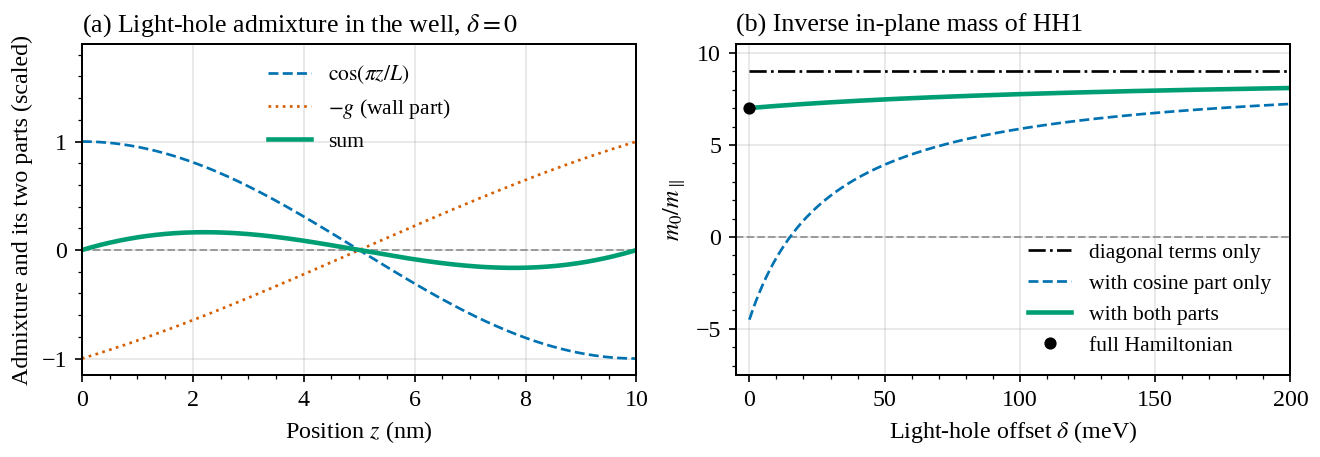

A figure of this type splits a second-order correction into parts, then shows what each part does to an observable. The danger lies in treating the parts as separate physical effects. Here the observable is the zone-centre inverse in-plane mass of HH1, the lowest heavy-hole subband, in a 10 nm hard-wall well grown along [001]. It comes from a four-band Luttinger model with round parameters $(\gamma_1,\gamma_2,\gamma_3)=(7,2,3)$ and no split-off band.

**1. Ask which curves are allowed states**

Start at the walls in panel (a). The blue and orange curves have magnitude 1 there, so neither is an admissible envelope between hard walls. Only the teal sum vanishes at both ends. The cosine is the response to the heavy-to-light-hole coupling if the walls are ignored; $-g$ is the light-hole wave that repairs the boundary condition. They nearly cancel, leaving a peak of about 0.16.

That height isn't a light-hole probability. The axis is scaled, and the actual admixture grows in proportion to the in-plane wave vector.

Next, use the node at 5 nm. The coupling contains $k_z$, which reverses parity, so the even HH1 envelope acquires an odd light-hole part. LH1, the nearest light-hole level, is even and therefore absent. The teal curve resembles the LH2 envelope, $\sin(2\pi z/L)$, where $L$ is the well width. Its extrema are pushed from 2.5 and 7.5 nm towards the walls, a sign of higher even-numbered levels.

**2. Turn the shape into a mass correction**

In panel (b), read downwards from the dash-dotted line at 9, which is the mass term without light-hole coupling. The distance to a curve is the correction $\Lambda$:

$$\frac{m_0}{m_\parallel}=9-\Lambda .$$

At zero offset the blue curve gives $\Lambda=9-(-4.5)=13.5$. The teal one gives about 2.0.

Panel (a) predicts that reduction. $\Lambda$ is proportional to the overlap of the admixture with $\cos(\pi z/L)$, because the coupling differentiates the sine-shaped HH1 envelope. Replace the teal curve by $0.16\sin(2\pi z/L)$ and, with $x=\pi z/L$, compare its overlap with that of the full cosine:

$$\Lambda\approx13.5\times0.16\times\frac{\int_0^\pi\sin2x\cos x\,dx}{\int_0^\pi\cos^2x\,dx}
=13.5\times0.16\times\frac{4/3}{\pi/2}\approx1.8 .$$

One height read by eye and one sine thus recover the correction to about 10%. The small teal amplitude in (a) and the small teal distance in (b) are the same cancellation.

**3. Read an energy gap from the half-distance**

The offset $\delta$ raises all light-hole levels rigidly relative to the heavy-hole ones, as a suitable biaxial strain would. If one level at a gap $\Delta$ above HH1 dominates,

$$\Lambda(\delta)\approx\frac{\Lambda(0)}{1+\delta/\Delta},$$

so the distance from the reference line halves at $\delta=\Delta$. This makes panel (b) a crude spectrometer.

- **Blue:** half of 13.5 is 6.75, so look for the height 2.25. The curve reaches it near 30 meV.
- **Teal:** half of 2.0 is 1.0, so look for the height 8.0. The curve reaches it near 160 meV.

The calculated gaps from HH1 are 30 meV to LH1 and 154 meV to LH2. The teal curve therefore reports the level that really couples, with a slight upward bias from the levels above it. The blue curve reports the gap to LH1, a level that parity forbids. The reason is that $\cos(\pi z/L)$ has the same $|k_z|=\pi/L$ as the LH1 envelope, and hence the same kinetic energy, but the wrong boundary values. Dropping the wall part spoils both the size of the correction and its apparent energy scale.

**4. Don't take convergence for agreement**

The blue and teal curves approach each other towards the right, which might suggest that the walls have ceased to matter. Compare distances from 9 instead. At 200 meV they are about 1.8 and 0.9: the wall part still removes half of the cosine-only correction. At such offsets the repairing wave is evanescent and concentrated near the walls, unlike the orange curve, which belongs to $\delta=0$ only. Its effect fades slowly.

**5. Decide what the marker tests**

The black dot comes from diagonalizing the full four-band Hamiltonian. It falls on teal and rules out blue's negative inverse mass for this well. It checks the perturbation theory at $\delta=0$; it can't check the hard walls or the missing split-off band, since it shares both assumptions. The walls matter: with a 150 meV barrier, the same parameters and width give $\Lambda\approx3.0$ at zero offset.

Before carrying the curve to another hard-wall well, rescale its horizontal axis. Only $\delta L^2$ matters, so a 5 nm well at 200 meV has the inverse mass drawn here at 50 meV, about 7.5 instead of 8.1. The left endpoint stays put: without an offset, changing the width leaves this mass unchanged.